## Worked problem: tip-in of a four-spring tunable capacitor

A model tunable capacitor has a rigid, conducting polysilicon plate of length $L=$ 200 µm and width $w=$ 200 µm. It hangs level at a gap $g=$ 2 µm above a fixed electrode of the same size, in vacuum. Four equal springs, each of assumed stiffness $k_s=$ 1 N/m, exert vertical forces proportional to the vertical displacements of their attachment points. Two are attached at $s=+a$ and two at $s=-a$, where $s$ is the coordinate along $L$ measured from the plate centre and $a=$ 50 µm.

The plate can move down by $x$ and tilt by a small angle $\theta$ about the central axis parallel to $w$; other motions are blocked. Fringing fields and gravity are left out, and the field is taken as that of a parallel-plate capacitor at each $s$. Use $\varepsilon_0=$ 8.854 × 10⁻¹² F/m.

1. Find the displacement at which the level plate loses stability against tilt, and the voltage and charge there.
2. The springs are moved to $a=L/2$. Which instability comes first as the voltage is raised slowly from zero, and which as the charge is raised slowly from zero on an isolated plate?

### Solution

**Stiffnesses.** An attachment point at $s$ moves down by $x-\theta s$. The spring energy is therefore

$$k_s\left[(x-a\theta)^2+(x+a\theta)^2\right]=\tfrac12 kx^2+\tfrac12 k_t\theta^2,\qquad k=4k_s,\quad k_t=4k_sa^2 .$$

**Capacitance.** With $d=g-x$ and $A=wL$, the local gap is $d+\theta s$, so to second order in $\theta$

$$C=\varepsilon_0 w\int_{-L/2}^{L/2}\frac{ds}{d+\theta s}\simeq\frac{\varepsilon_0A}{d}\left(1+\frac{L^2\theta^2}{12d^2}\right).$$

**Voltage control.** The potential, including the source, is $U_V=\tfrac12kx^2+\tfrac12k_t\theta^2-\tfrac12CV^2$. Level equilibrium requires

$$kx=\frac{\varepsilon_0AV^2}{2d^2}.$$

Since $U_V$ is even in $\theta$, tilt and vertical motion decouple to second order about the level state. Their stiffnesses, after $V$ is eliminated, are

$$\frac{\partial^2U_V}{\partial\theta^2}=k_t-\frac{kL^2x}{6d},\qquad \frac{\partial^2U_V}{\partial x^2}=k-\frac{2kx}{d}.$$

**Charge control.** Here $U_Q=\tfrac12kx^2+\tfrac12k_t\theta^2+Q^2/(2C)$, and level equilibrium gives $Q^2=2\varepsilon_0Akx$. The tilt stiffness is again $k_t-kL^2x/(6d)$, but the vertical stiffness is $k$, because $1/C$ is linear in $x$ at $\theta=0$.

Under both controls the tilt stiffness vanishes at

$$\frac{x_t}{g-x_t}=r,\qquad r=\frac{6k_t}{kL^2}=\frac{6a^2}{L^2},\qquad x_t=\frac{r}{1+r}\,g .$$

Under voltage control the vertical stiffness vanishes at $x=g/3$.

**Part 1.** The data give

- $k=4k_s=$ 4 N/m
- $k_t=4k_sa^2=$ 1.00 × 10⁻⁸ N m/rad
- $r=6k_t/(kL^2)=$ 0.375
- $x_t=rg/(1+r)=$ 0.545 µm

This is less than $g/3=$ 0.667 µm, so tilt comes first under voltage control too. The remaining gap is $d_t=g-x_t=$ 1.45 µm, and the area is $A=$ 4.00 × 10⁻⁸ m². Hence

- $V_t=\sqrt{2kx_td_t^2/(\varepsilon_0A)}=$ 5.11 V
- $Q_t=\sqrt{2\varepsilon_0Akx_t}=$ 1.24 × 10⁻¹² C

**Part 2.** For $a=L/2$, $r=3/2$ and $x_t=3g/5=$ 1.20 µm.

- **Voltage:** the plate reaches $g/3$ first and pulls in vertically, at $V=\sqrt{8kg^3/(27\varepsilon_0A)}=$ 5.17 V.
- **Charge:** the vertical stiffness stays at $k$, so the level plate remains stable until it tips at $x_t=$ 1.20 µm, where $Q=\sqrt{2\varepsilon_0Akx_t}=$ 1.84 × 10⁻¹² C.

The tilt limit is thus the same displacement for both controls, while the first instability differs.

The plot below shows the tilt limit $x_t$ against the spring position $a$, from the plate centre to its edge, for $L=$ 200 µm and $g=$ 2 µm, together with the vertical pull-in displacement $g/3$. Under voltage control tilt comes first to the left of the crossing at $a=L/\sqrt{12}=$ 57.7 µm, and vertical pull-in to the right of it. Under charge control only the tilt limit applies, and it rises steadily as the springs are moved outwards.

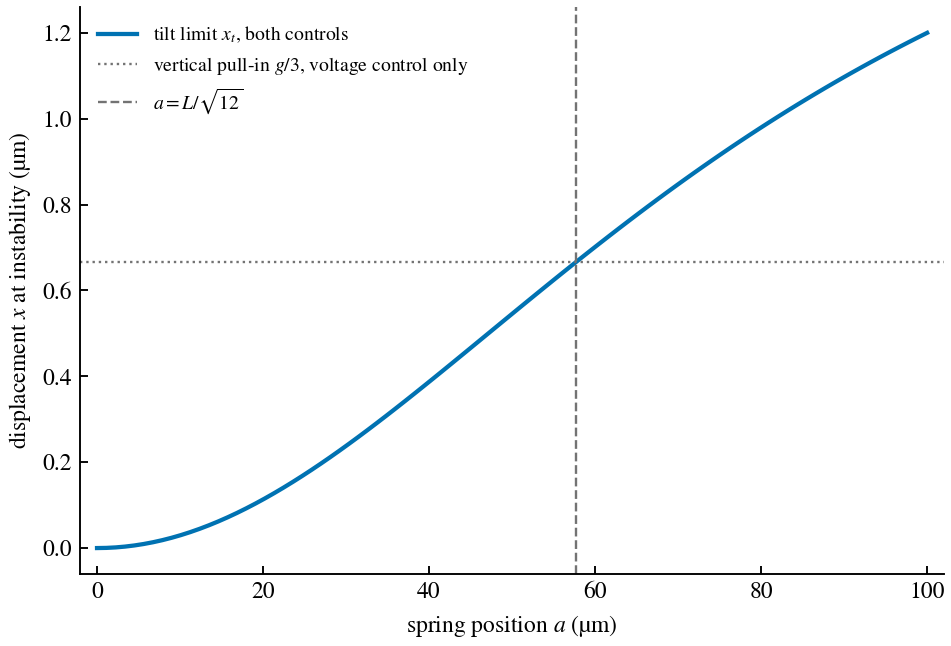

